\section*{Decay of transverse misfit stress up a fin}

\subsection*{1. Premises and conventions}

I take a long fin of width $w=2b$. The coordinate $x$ runs across it, with $|x|\le b$, $y$ runs upward from its base at $y=0$, and $z$ runs along its length. Tensile stress is positive. A comma before an index denotes a derivative, so $\phi_{,xy}=\partial^2\phi/\partial x\,\partial y$. I use these premises:

\begin{itemize}
\item The fin is homogeneous, isotropic and linearly elastic, with Young's modulus $E$ and Poisson ratio $\nu<1/2$. Strains are small and there is no body force.
\item Its stress-free state differs from the substrate lattice by a uniform misfit strain $\varepsilon^*$, equal in all directions. Strains are measured from the substrate lattice.
\item The fin is held to the substrate lattice along its length, so $\varepsilon_{zz}=0$, and no field depends on $z$. The shears $\sigma_{xz}$ and $\sigma_{yz}$ vanish.
\item The sidewalls are free: $\sigma_{xx}=\sigma_{xy}=0$ at $x=\pm b$.
\item For the derivation the fin extends to $y\to\infty$, where $\sigma_{xx}$, $\sigma_{yy}$ and $\sigma_{xy}$ tend to zero. A finite height enters in the last section.
\end{itemize}

I want the rate at which the transverse stress $\sigma_{xx}$ dies out with $y$, whatever the detailed loading at the base.

\subsection*{2. The misfit drops out of the field equation}

Hooke's law with misfit gives, for the direction along the fin,
\begin{equation}
0=\varepsilon_{zz}=\frac{\sigma_{zz}-\nu(\sigma_{xx}+\sigma_{yy})}{E}+\varepsilon^*,
\end{equation}
and hence
\begin{equation}
\sigma_{zz}=\nu(\sigma_{xx}+\sigma_{yy})-E\varepsilon^* .
\end{equation}
I put this into the other components:
\begin{align}
\varepsilon_{xx}&=\frac{1+\nu}{E}\left[(1-\nu)\sigma_{xx}-\nu\sigma_{yy}\right]+(1+\nu)\varepsilon^*,\\
\varepsilon_{yy}&=\frac{1+\nu}{E}\left[(1-\nu)\sigma_{yy}-\nu\sigma_{xx}\right]+(1+\nu)\varepsilon^*,\\
\varepsilon_{xy}&=\frac{1+\nu}{E}\,\sigma_{xy}.
\end{align}
The strains come from a displacement field, so they are compatible:
\begin{equation}
\varepsilon_{xx,yy}+\varepsilon_{yy,xx}-2\varepsilon_{xy,xy}=0 .
\end{equation}
The misfit terms are constants and vanish on differentiation. Equilibrium reads
\begin{equation}
\sigma_{xx,x}+\sigma_{xy,y}=0,\qquad \sigma_{xy,x}+\sigma_{yy,y}=0 .
\end{equation}
Differentiating the first equation by $x$ and the second by $y$, then adding, I get $2\sigma_{xy,xy}=-\sigma_{xx,xx}-\sigma_{yy,yy}$. Compatibility then becomes
\begin{equation}
\frac{1-\nu^2}{E}\,\nabla^2(\sigma_{xx}+\sigma_{yy})=0 .
\end{equation}

Equilibrium in the simply connected strip lets me write the stresses through an Airy function $\phi$,
\begin{equation}
\sigma_{xx}=\phi_{,yy},\qquad \sigma_{yy}=\phi_{,xx},\qquad \sigma_{xy}=-\phi_{,xy},
\end{equation}
and the field equation is therefore
\begin{equation}
\nabla^4\phi=\phi_{,xxxx}+2\phi_{,xxyy}+\phi_{,yyyy}=0 .
\end{equation}
Neither $\varepsilon^*$ nor an elastic constant remains in it. Far up the fin the in-plane stresses vanish and $\sigma_{zz}=-E\varepsilon^*$: the longitudinal misfit stress stays while the transverse one relaxes.

\subsection*{3. Self-equilibrium and the sidewall conditions}

On a horizontal cut I define the resultants
\begin{equation}
N=\int_{-b}^{b}\sigma_{yy}\,dx,\qquad Q=\int_{-b}^{b}\sigma_{xy}\,dx,\qquad M=\int_{-b}^{b}x\,\sigma_{yy}\,dx .
\end{equation}
Equilibrium and the free sidewalls give
\begin{align}
\frac{dN}{dy}&=-\int_{-b}^{b}\sigma_{xy,x}\,dx=-\big[\sigma_{xy}\big]_{-b}^{b}=0,\\
\frac{dQ}{dy}&=-\int_{-b}^{b}\sigma_{xx,x}\,dx=-\big[\sigma_{xx}\big]_{-b}^{b}=0,\\
\frac{dM}{dy}&=-\big[x\sigma_{xy}\big]_{-b}^{b}+Q=Q .
\end{align}
$N$ and $Q$ are constant and tend to zero at large $y$, so both vanish. Then $M$ is constant too, and it vanishes for the same reason. The stress is self-equilibrated on every cut.

This fixes $\phi$ on the walls. There $\phi_{,yy}=0$ and $\phi_{,xy}=0$, so $\phi_{,y}$ and $\phi_{,x}$ are constant along each wall. A function $a_0+a_1x+a_2y$ can be added to $\phi$ without changing any stress. I choose it so that $\phi$, $\phi_{,x}$ and $\phi_{,y}$ vanish at one point of the left wall, and hence along all of it. The resultants carry this to the right wall:
\begin{equation}
N=\big[\phi_{,x}\big]_{-b}^{b}=0,\qquad
Q=-\big[\phi_{,y}\big]_{-b}^{b}=0,\qquad
M=\big[x\phi_{,x}-\phi\big]_{-b}^{b}=0 .
\end{equation}
They give, in turn, $\phi_{,x}=0$, $\phi_{,y}=0$ and $\phi=0$ at $x=b$. The free sidewalls have thus become
\begin{equation}
\phi=\phi_{,x}=0\qquad\text{at } x=\pm b .
\end{equation}

\subsection*{4. Separated solutions}

I try $\phi=F(x)e^{-\gamma y}$ with $\operatorname{Re}\gamma>0$, allowing complex $\gamma$ and taking real parts at the end. The field equation gives
\begin{equation}
F''''+2\gamma^2F''+\gamma^4F=0 .
\end{equation}
With $F=e^{rx}$ this is $(r^2+\gamma^2)^2=0$. Both roots $r=\pm i\gamma$ are double, so the four solutions are $\cos\gamma x$, $x\sin\gamma x$, $\sin\gamma x$ and $x\cos\gamma x$. The strip is symmetric about $x=0$, and I can treat even and odd functions separately.

\paragraph{Even functions.} For $F=A\cos\gamma x+Bx\sin\gamma x$ the wall conditions $F(b)=F'(b)=0$ are
\begin{equation}
\begin{pmatrix}\cos\gamma b & b\sin\gamma b\\ -\gamma\sin\gamma b & \sin\gamma b+\gamma b\cos\gamma b\end{pmatrix}
\begin{pmatrix}A\\B\end{pmatrix}=0 .
\end{equation}
A nonzero solution needs a vanishing determinant:
\begin{equation}
\sin\gamma b\cos\gamma b+\gamma b(\cos^2\gamma b+\sin^2\gamma b)
=\tfrac12(\sin2\gamma b+2\gamma b)=0 .
\end{equation}
With $q=2\gamma b=\gamma w$ this is
\begin{equation}
\sin q+q=0 .
\end{equation}
The argument contains the full width $w$, so the decay factor is $e^{-qy/w}$.

\paragraph{Odd functions.} For $F=A\sin\gamma x+Bx\cos\gamma x$ the determinant is
\begin{equation}
\sin\gamma b(\cos\gamma b-\gamma b\sin\gamma b)-\gamma b\cos^2\gamma b
=\tfrac12(\sin2\gamma b-2\gamma b),
\end{equation}
which gives $\sin q-q=0$. An even $\phi$ means an even $\sigma_{xx}$. The base loading is arbitrary, so I keep both kinds and compare their rates.

\subsection*{5. Which root decays most slowly}

I write $q=p+is$ with $p>0$. A real root would need $\sin p=\mp p$, which is impossible for $p>0$ because $|\sin p|<p$. Roots come in conjugate pairs, so I take $s>0$. The real and imaginary parts are
\begin{equation}
\sin p\,\cosh s=\mp p,\qquad \cos p\,\sinh s=\mp s,
\end{equation}
with the upper sign for even and the lower sign for odd functions. In the even case $\sin p$ and $\cos p$ are both negative. In the odd case both are positive. Both cases are covered by
\begin{equation}
p=m\pi+\theta,\qquad 0<\theta<\frac{\pi}{2},\qquad \cos\theta=\frac{s}{\sinh s},
\end{equation}
with $m=1,3,5,\dots$ for even functions and $m=0,2,4,\dots$ for odd ones. The remaining condition is
\begin{equation}
G_m(s)=m\pi+\theta(s)-\sin\theta(s)\cosh s=0 .
\end{equation}

To count its roots I need the sign of the slope. The difference $s\cosh s-\sinh s$ vanishes at $s=0$ and has the derivative $s\sinh s>0$, so $s\coth s>1$ for $s>0$. It follows that $s/\sinh s$ falls steadily, from 1 to 0, and $\theta$ rises from 0 to $\pi/2$. Using $\cos\theta\cosh s=s\coth s$, I find
\begin{equation}
G_m'(s)=\theta'(s)\,(1-s\coth s)-\sin\theta\,\sinh s<0 .
\end{equation}
$G_m$ starts at $m\pi$ for $s\to0$ and tends to $-\infty$ for large $s$. For $m\ge1$ it has one root. For $m=0$ it starts at zero and falls, so it has none.

The first even root therefore has $\pi<p<3\pi/2$. Every other root, even or odd, has $p>2\pi$. The slowest decay belongs to the first complex root of $\sin q+q=0$. Solving $G_1(s)=0$ numerically gives
\begin{equation}
q_1=p_1+is_1=4.2124+2.2507\,i .
\end{equation}
The first odd root, from $G_2(s)=0$, is $7.4977+2.7687\,i$.

\subsection*{6. The stress far from the base}

One more premise enters here. I take the stress to be a sum of these separated solutions that, at some height $y_0>0$, converges absolutely and uniformly in $x$. I label the terms by their roots $q_k=p_k+is_k$ with $s_k>0$, and include the conjugate roots by taking real parts:
\begin{equation}
\sigma_{xx}=\operatorname{Re}\sum_k C_k\,\frac{q_k^2}{w^2}\,F_k(x)\,e^{-q_ky/w}.
\end{equation}
Let $K$ be the sum over $k\ge2$ of the largest moduli of the terms at $y_0$. Above $y_0$ each of these terms gains a further factor of modulus $e^{-p_k(y-y_0)/w}$, and $p_k>2\pi$. Hence
\begin{equation}
\left|\sigma_{xx}-\operatorname{Re}\left[C_1\frac{q_1^2}{w^2}F_1(x)e^{-q_1y/w}\right]\right|
\le K e^{-2\pi(y-y_0)/w},\qquad y\ge y_0 .
\end{equation}
Since $p_1<3\pi/2<2\pi$, this bound falls faster than the envelope of the first term. If $C_1\ne0$, the first term sets the decay.

For its shape I drop the index on $\gamma$. The first wall condition is met by $A=b\sin\gamma b$ and $B=-\cos\gamma b$, so
\begin{equation}
F_1(x)=b\sin\gamma b\,\cos\gamma x-x\cos\gamma b\,\sin\gamma x,\qquad \gamma=\frac{q_1}{w}.
\end{equation}
The second condition follows from the root equation, because $F_1'(b)=-\tfrac12(\sin q_1+q_1)=0$. On the midplane $F_1(0)=b\sin(q_1/2)$. This is nonzero, since the zeros of the sine are real and $q_1$ is not. I collect the complex constant as $C_1q_1^2F_1(0)/w^2=Se^{i\delta}$ with real $S>0$ and obtain
\begin{equation}
\sigma_{xx}(0,y)\simeq S\,e^{-p_1y/w}\cos\!\left(\frac{s_1y}{w}-\delta\right),
\qquad p_1=4.21,\quad s_1=2.25.
\end{equation}
The sign $\simeq$ means that the faster terms bounded above are left out. The base loading sets $S$ and $\delta$. The width alone sets the decay length $w/p_1$ and the oscillation period $2\pi w/s_1$.

The same term carries a vertical stress. From $\sigma_{yy}=\phi_{,xx}$ and
\begin{equation}
F_1''(0)=-\gamma^2b\sin\gamma b-2\gamma\cos\gamma b
\end{equation}
I get the ratio of complex amplitudes on the midplane,
\begin{equation}
\rho=\frac{F_1''(0)}{\gamma^2F_1(0)}=-1-\frac{4}{q_1}\cot\frac{q_1}{2},
\end{equation}
and with it
\begin{equation}
\sigma_{yy}(0,y)\simeq\operatorname{Re}\left[\rho\,S\,e^{i\delta}e^{-q_1y/w}\right].
\end{equation}
I need this stress to judge a fin that ends at a finite height.

\subsection*{7. Numerical illustration: a low SiGe ridge}

I take a SiGe ridge of width $w=100$ nm and height $h=50$ nm and treat it as the isotropic model above. For the first term I assume the amplitude $S=1$ GPa and the phase $\delta=0$. The stresses below belong to this model. They follow the field sent upward from the base, as if the fin continued past $y=h$.

The decay length is
\begin{equation}
\frac{w}{p_1}=23.7\ \text{nm},
\end{equation}
and over the ridge height the envelope falls to
\begin{equation}
e^{-p_1h/w}=0.122
\end{equation}
of its base value. The cosine lowers the midplane stress further:
\begin{equation}
\sigma_{xx}(0,h)=S\,e^{-p_1h/w}\cos\frac{s_1h}{w}=52.4\ \text{MPa}.
\end{equation}
The first change of sign would come at $y=\pi w/(2s_1)=69.8$ nm, above the top of the ridge.

This is not yet the full stress at the top of the ridge. The top face is free, so $\sigma_{yy}$ and $\sigma_{xy}$ must vanish there. With $\rho=-0.526+0.591\,i$, the upward term leaves
\begin{equation}
\sigma_{yy}(0,h)=\operatorname{Re}\left[\rho\,S\,e^{-q_1h/w}\right]=37.3\ \text{MPa}
\end{equation}
on the midplane. A second field has to cancel this traction, and it changes $\sigma_{xx}$ near the top as well. The strip equations are unchanged under $y\to h-y$, so the second field is built from terms that decay downward from the top at the same set of rates. The slowest of them falls by the same factor $0.122$ on its way to the base.

I can turn this into a height condition. For the envelope of the upward term to fall to a chosen fraction $\eta=0.01$ at the top, the height must be
\begin{equation}
h_\eta=\frac{w}{p_1}\ln\frac1\eta=109\ \text{nm}.
\end{equation}
The ridge has less than half this height. Its envelope at the top is still above a tenth of the base value, so at this tolerance the ridge does not count as tall. The rate $p_1/w$ still describes the slowest part of the field leaving the base, but the stress in this ridge is the sum of the upward and the downward sets.

At the top of the ridge the envelope of the upward term is still well above the level $\eta S$, which it reaches only at $y=h_\eta=109$ nm. The magnitude of the midplane stress $\sigma_{xx}(0,y)$ falls away from the envelope and has a sharp dip at $y=69.8$ nm, where the stress changes sign. Both curves show the upward term alone, continued past $y=h$, for $w=100$ nm, $S=1$ GPa and $\delta=0$.

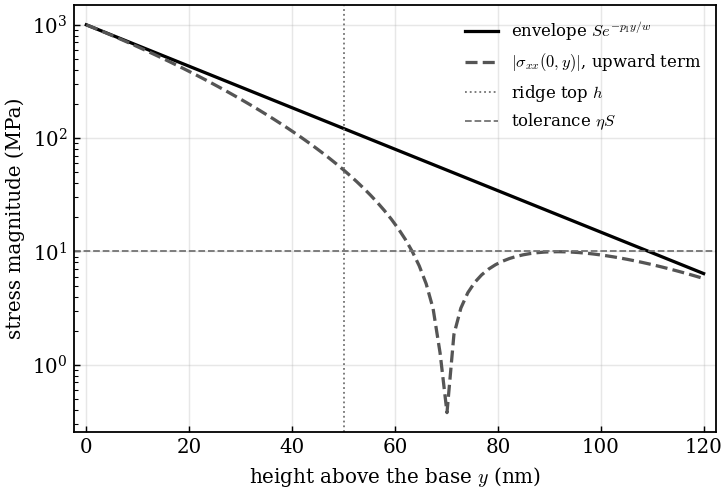

